PROBLEM

A titanium disilicide film on polysilicon is initially in the C49 phase and transforms to C54 by growth from nuclei present at the start of an isothermal anneal. The nuclei have areal density n, and the C54 regions grow at speed v.

(a) Find the untransformed area fraction at time t in a wide film.
(b) Find it in a long line of width W, and derive the condition on W.
(c) Find the linewidth at which the two limiting laws cross over.
(d) Find the probability that a line of length L has no nucleus, and the effect of finite L on the transformation.
(e) Evaluate the results for a gate of width 250 nm.

SOLUTION

Premises and conventions

P1. The film is flat and each C54 region spans its full thickness, so the problem is two-dimensional. Nuclei are points in the plane.

P2. All nuclei exist at t = 0 and none forms later. They are placed at random and independently (a Poisson distribution), with the same mean density n in lines and in wide films.

P3. A C54 region grows at constant speed v in every in-plane direction. Its front stops where it meets C54 or the edge of the film. The edges do not alter v.

P4. A line is a rectangle of width W and length L. "Untransformed fraction" means the C49 area fraction averaged over the random nucleus positions. It equals the probability that a randomly chosen point is still C49.

The symbol r = vt denotes the growth distance.

Step 1. When a point transforms

Let P be a point of the film and Q the nucleus nearest to it. The film is convex, so the straight segment QP lies inside it. Let X be any point on this segment and Q' any other nucleus. The triangle inequality gives

|Q'X| ≥ |Q'P| − |XP| ≥ |QP| − |XP| = |QX|.

No other front therefore reaches X before the front from Q. Growth along QP is unobstructed, and P transforms at time |QP|/v. No front can arrive earlier, because Q is the nearest nucleus. Hence P is still C49 at time t if, and only if, the part of the film within distance r of P contains no nucleus. (A nucleus at distance r exactly has probability zero.)

Step 2. Probability of an empty region

Divide a region of area A into m equal cells. For large m a cell contains a nucleus with probability nA/m, up to terms that vanish faster than 1/m. The cells are independent, so

P(no nucleus in A) = lim(m→∞) (1 − nA/m)^m = exp(−nA).   (1)

Part (a). Wide film

Far from all edges, the region within distance r of P is a full disc of area πr². Equation (1) gives

U_film(t) = exp(−π n v² t²).   (2)

To see what "wide" requires, take a long film of finite width W ≥ 2r. A fraction 1 − 2r/W of its points lies at least r from both side edges and obeys (2). For the remaining fraction 2r/W the disc is cut, so the probability of remaining C49 lies between U_film and 1. The average therefore exceeds U_film by at most 2r/W. The exponent in (2) is of order one when r is of order n^(−1/2), so the correction is small during the transformation if W ≫ n^(−1/2).

Part (b). Long narrow line

Let P lie at height y above one side edge, with 0 ≤ y ≤ W, and at least r from both ends of the line. First take r ≥ W. At height u the disc around P has a chord of length 2√(r² − (u − y)²), so the area available for nuclei is

A(y) = ∫₀^W 2√(r² − (u − y)²) du.   (3)

Since 0 ≤ (u − y)² ≤ W², the integrand lies between 2√(r² − W²) and 2r. Thus

2W√(r² − W²) ≤ A(y) ≤ 2Wr.   (4)

The gap between the two bounds follows from

r − √(r² − W²) = W² / [r + √(r² − W²)] ≤ W²/r ≤ W,   (5)

so that 2Wr − A(y) ≤ 2W².

Now take r < W. Every chord is still at most 2r long, so A(y) ≤ 2Wr. Also 2Wr − A(y) ≤ 2Wr < 2W². The same two inequalities therefore hold at all times:

2Wr − 2W² ≤ A(y) ≤ 2Wr.

Insert them in (1) and average over y. With U_strip the resulting fraction in the long line,

exp(−2nWvt) ≤ U_strip(t) ≤ exp(2nW²) exp(−2nWvt).   (6)

The factor exp(2nW²) tends to 1 as nW² → 0. Hence, for W ≪ n^(−1/2),

U_line(t) = exp(−2 n W v t).   (7)

The line behaves as a one-dimensional system with nW nuclei per unit length and two fronts leaving each nucleus.

Part (c). Crossover width

Let T be the time at which a random point transforms. Its mean is the integral of the probability that T exceeds t, which is the untransformed fraction:

τ = ∫₀^∞ U(t) dt.

For the wide film the Gaussian integral ∫₀^∞ exp(−bt²) dt = ½√(π/b), with b = πnv², gives

τ_film = 1/(2v√n).   (8)

For the long narrow line the exponential integral gives

τ_line = 1/(2nWv).   (9)

Their ratio is

τ_line/τ_film = 1/(W√n).   (10)

The two limiting expressions are equal at

W* = n^(−1/2).   (11)

This defines the crossover width as the intersection of the two limiting laws. For W ≫ W* the mean time is independent of W. For W ≪ W* it grows as 1/W. The power of t in the exponent also changes, from 2 in (2) to 1 in (7).

Part (d). Finite line length

The whole line has area WL, so (1) gives

P₀ = P(no nucleus in the line) = exp(−nWL).   (12)

By P2 and P3 a line without a nucleus stays entirely C49, however long the anneal lasts.

For the time dependence, write λ = nW and let P lie at distance x from one end. In the narrow-line limit the region that must be empty has length

ℓ(x) = min(x, r) + min(L − x, r).

The bound used in part (b) carries over. Clipping a half-chord at an end of the line cannot increase its difference from r clipped at the same end, so the area differs from Wℓ(x) by at most 2W².

Take r ≤ L/2. Points with r ≤ x ≤ L − r have ℓ = 2r. Points within r of an end, at distance x from it, have ℓ = x + r. Averaging exp(−λℓ) over the line gives

U_L(t) = (1/L) [ (L − 2r) exp(−2λr) + 2 ∫₀^r exp(−λ(x + r)) dx ]

= (1 − 2r/L) exp(−2λr) + [2/(λL)] [exp(−λr) − exp(−2λr)].   (13)

For r ≥ L every point has ℓ = L, and the fraction stays at exp(−λL), in agreement with (12).

Only points within r of an end differ from the long-line case, so U_L exceeds U_line by at most 2r/L. The exponent in (7) is of order one when r is of order 1/(nW). "Long" in part (b) therefore means L ≫ 1/(nW), which also makes P₀ small.

Part (e). Numerical illustration

Consider a model silicide line covering a polysilicon gate of width W = 250 nm and length L = 30000 nm along the line, annealed for t = 30 s. The assumed nucleus density is n = 2 × 10⁷ cm⁻² and the assumed growth speed is v = 100 nm/s. The results below belong to this model.

1. Regime. The crossover width is W* = 2240 nm, which is larger than W. The factor in (6) is exp(2nW²) = 1.025, so (7) differs from the long-strip average by less than this factor at every time.

2. Fractions after the anneal. The growth distance is r = vt = 3000 nm.

Wide film, from (2): U_film = 0.00350.
Long line, from (7): U_line = 0.741.
Line of the stated length, from (13): U_L = 0.753.

Numerical averaging of exp(−nA(y)) over y, with A(y) from (3), gives 0.7409 for the long strip. Equation (7) to the same number of figures gives 0.7408.

3. Mean transformation times. From (8) and (9), τ_film = 11.2 s and τ_line = 100 s. Their ratio is 8.94, equal to W*/W.

4. Lines without a nucleus. The mean number of nuclei in the line is nWL = 1.50. Equation (12) gives P₀ = 0.223. This fraction of such gates remains C49 under the stated premises, and a longer anneal at the same nucleus density does not reduce it.

The wide film loses its C49 phase first and the long line follows later, while the line of finite length levels off at P₀ instead of going to zero. The curves give the untransformed fraction against anneal time for n = 2 × 10⁷ cm⁻² and v = 100 nm/s, with W = 250 nm for both lines and L = 30000 nm for the finite one. For the finite line, the average of exp(−λℓ) that leads to (13) is continued beyond r = L/2.

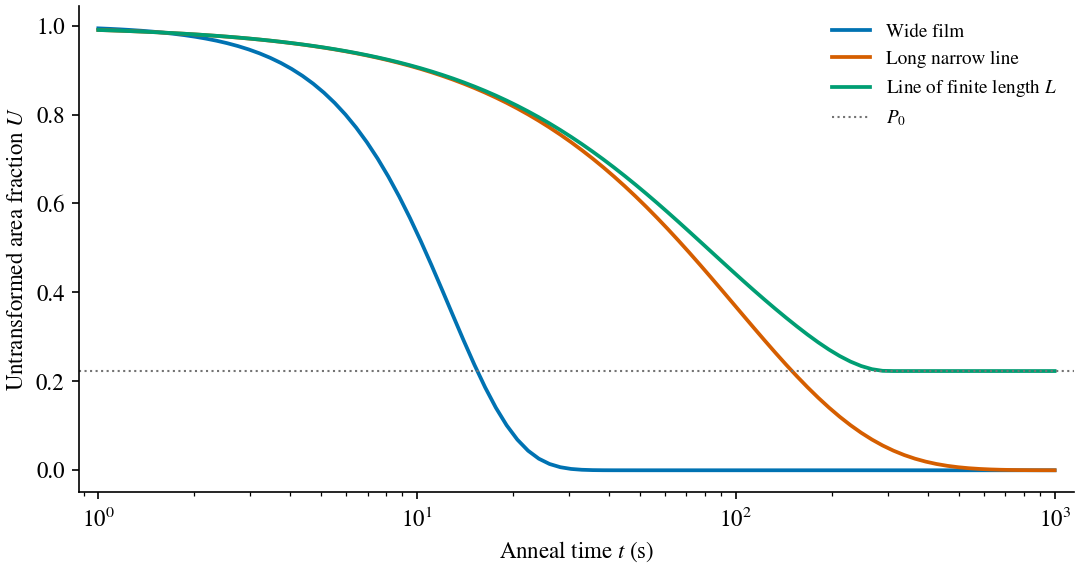

FINAL RESULT

Wide film, W ≫ n^(−1/2): U = exp(−π n v² t²).
Long narrow line, W ≪ n^(−1/2) and L ≫ 1/(nW): U = exp(−2 n W v t).
Crossover of the mean times: W* = n^(−1/2).
Line of length L without a nucleus: P₀ = exp(−n W L).